## Estimator

Premises: uniform constant field, one ergodic stationary distribution $f(\mathbf k)$, real collision rate $\lambda(\mathbf k)>0$, finite $\langle|A|\rangle$ and $\langle\lambda\rangle$.

In $dt$ an electron at $\mathbf k$ collides with probability $\lambda\,dt$. Over a long time $T$, a sum over the states $\mathbf k_b$ just before real collisions therefore obeys

$$\frac1T\sum_{\rm real} G(\mathbf k_b)\to\int G\,\lambda f\,d^3k .$$

Set $G=A/\lambda$, then $G=1/\lambda$, and divide:

$$\langle A\rangle=\lim_{T\to\infty}\frac{\sum_{\rm real}A(\mathbf k_b)/\lambda(\mathbf k_b)}{\sum_{\rm real}1/\lambda(\mathbf k_b)} .$$

Null events at rate $\Gamma-\lambda\ge0$ leave $\mathbf k$ unchanged and make the total rate a constant $\Gamma$. The weights cancel, and $\langle A\rangle$ is the long-run plain mean of $A$ over all flight ends.

## Tail model and its groups

- Parabolic band, mass $m$; each real collision resets the electron to $\mathbf k=0$.
- $A=1$ for kinetic energy above $E_t$, otherwise $A=0$.
- $\lambda=\lambda_1$ below $E_t$, $\lambda_2$ above.

The five quantities $eF,m,E_t,\lambda_1,\lambda_2$ carry three dimensions, which leaves two groups:

$$L=\frac{F_0}{F},\quad F_0=\frac{\lambda_1\sqrt{2mE_t}}{e},\qquad r=\frac{\lambda_2}{\lambda_1}.$$

The ballistic time to $E_t$ is $L/\lambda_1$, so a fraction $p=e^{-L}$ of real collisions starts in the tail. The estimator gives

$$P=\frac{p/\lambda_2}{(1-p)/\lambda_1+p/\lambda_2}=\frac{1}{1+r(e^L-1)} .$$

The unweighted mean over real collisions is $p$. It is wrong by the factor $p/P=p+r(1-p)$, which tends to $r$ in weak fields and to 1 in strong fields.

## Limits of the tail population

| Regime | $P$ with leading correction |
|---|---|
| $L\to\infty$, fixed $r$ | $\dfrac{e^{-L}}{r}\left[1+\dfrac{r-1}{r}e^{-L}+\dots\right]$ |
| $L\to0$, fixed $r$ | $1-rL+(r^2-\tfrac r2)L^2+\dots$ |
| $r\to0$, fixed $L$ | $1-r(e^L-1)+\dots$ |
| $r\to1$, fixed $L$ | $p\,[1-(r-1)(1-p)+\dots]$ |
| $r\to\infty$, fixed $L$ | $\dfrac{1}{r(e^L-1)}\left[1-\dfrac{1}{r(e^L-1)}+\dots\right]$ |

**Crossovers.** $P=\tfrac12$ at $r_*=1/(e^L-1)$, or at the field

$$F_{1/2}=\frac{F_0}{\ln(1+1/r)} .$$

For $r\gg1$ this is $F_0(r+\tfrac12+\dots)$. An intermediate regime $F_0\ll F\ll rF_0$ then opens, with $P\approx1/(rL)$.

## Statistical error

Resets make the $N$ cycles between real collisions independent. Let $\varepsilon$ be the relative standard error to leading order in $1/N$. Linearising the ratio, with $w=1/\lambda$,

$$Q=N\varepsilon^2=\frac{E[w^2(A-P)^2]}{(E[wA])^2}=\frac{(1-P)^2}{p(1-p)} .$$

Its limits at fixed $r$ are

$$Q=e^L+1-\frac2r+\dots\ (L\to\infty),\qquad Q=r^2L\left[1+\left(\tfrac52-2r\right)L+\dots\right]\ (L\to0).$$

In weak fields the number of collisions for a fixed $\varepsilon$ grows as $e^{F_0/F}$.

## Effect of the null rate

Take $r\ge1$, $g=\Gamma/\lambda_2\ge1$, $s=gr$. Let $n_1,n_2$ count the flight ends per cycle below and above $E_t$.

- Once the tail is reached, $n_2$ is geometric with mean $g$: $E[n_2^2]=p\,g(2g-1)$.
- Null events below $E_t$ are Poisson with mean $(s-1)\lambda_1t$ up to time $t$. Hence $E[n_1n_2]=p\,g(s-1)L$.
- Averaging over the collision time gives $E[n_1^2]=M=s(1-p)+2s(s-1)(1-p-pL)$.

For the plain mean over all flight ends, at the same number $N$ of real collisions,

$$Q_\Gamma=\frac{(1-P)^2p\,g(2g-1)-2P(1-P)p\,g(s-1)L+P^2M}{(pg)^2}.$$

As $p\to0$ at fixed $r,g$, the last two terms of the numerator are $O(p^2L)$ and $O(p^2)$, so

$$p\,Q_\Gamma\to2-\frac1g .$$

- $g=1+\delta$, small $\delta$: $1+\delta-\delta^2+\dots$
- $g\to\infty$: the limit is 2, with correction $-1/g$.
- Midpoint $\tfrac32$: $g=2$.

The flight ends per real collision number $gp/P$, linear in $\Gamma$. In this rare-tail limit, extra null events raise both the work and the variance per real collision.

## Numbers: GaN threshold at 500 kV/cm

$E_t$ is set to the fundamental gap of wurtzite GaN, 3.44 eV at 300 K (compiled value, Wing 2021). Assumed model parameters: $m/m_e=$ 0.2, $\lambda_1=$ 5 × 10¹³ s⁻¹, $\lambda_2=$ 2 × 10¹⁴ s⁻¹, $\Gamma=$ 4 × 10¹⁴ s⁻¹. The results are those of the model.

| Quantity | Value |
|---|---|
| $F_0$ | 1400 kV/cm |
| $F_{1/2}$ | 6270 kV/cm |
| $L$ | 2.80 |
| $r_*$ | 0.0650 |
| $p$, unweighted mean over real collisions | 0.0610 |
| $P$, weighted mean | 0.0160 |
| $P$, weak-field leading term | 0.0152 |
| $P$, with first correction | 0.0159 |
| $Q$, real collisions | 16.9 |
| $Q_\Gamma$, all flight ends | 20.4 |

The field lies below $F_0$, and $F_0$ lies below $F_{1/2}$: the model is on the weak-field side of both crossovers. The unweighted mean overstates the tail by a factor 3.82.

The tail population is plotted against the field $F$, with $E_t=$ 3.44 eV, $m/m_e=$ 0.2, $\lambda_1=$ 5 × 10¹³ s⁻¹ and $\lambda_2=$ 2 × 10¹⁴ s⁻¹ held fixed. In weak fields the unweighted mean $p$ runs above $P$ by nearly the factor $r$, and the two approach each other in strong fields. The weak-field term follows $P$ well below $F_0$ but falls short of it as the field rises, while $P$ reaches one half at $F_{1/2}$.

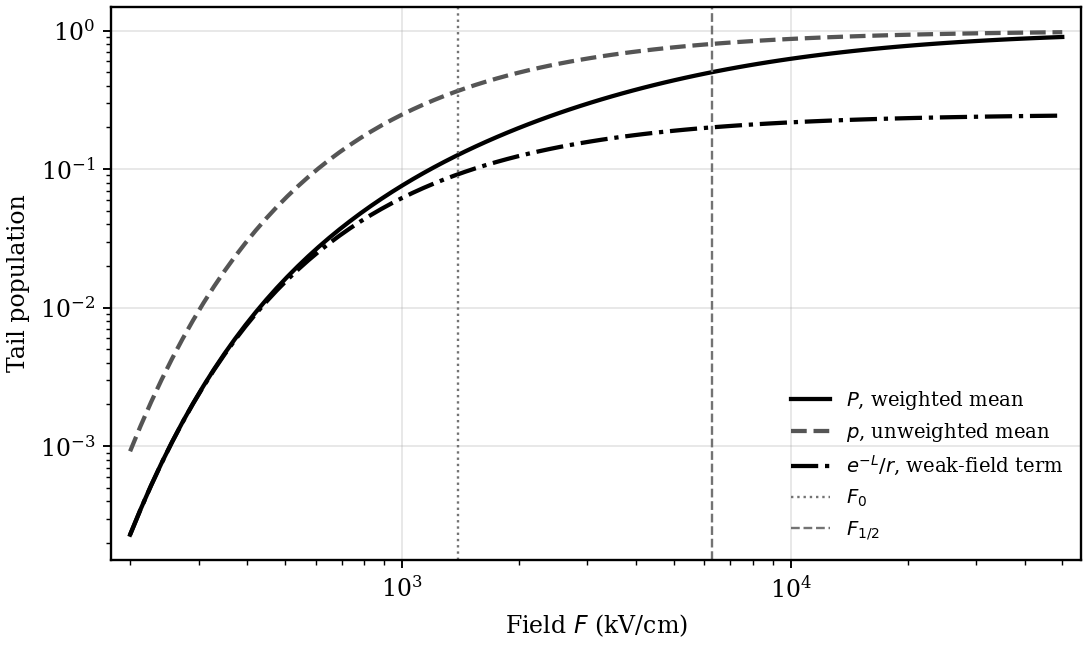

A relative standard error of 1 % takes 1.69 × 10⁵ real collisions with weights $1/\lambda$. The plain mean over all flight ends takes 2.04 × 10⁵ real collisions, which means 1.56 × 10⁶ flight ends on average.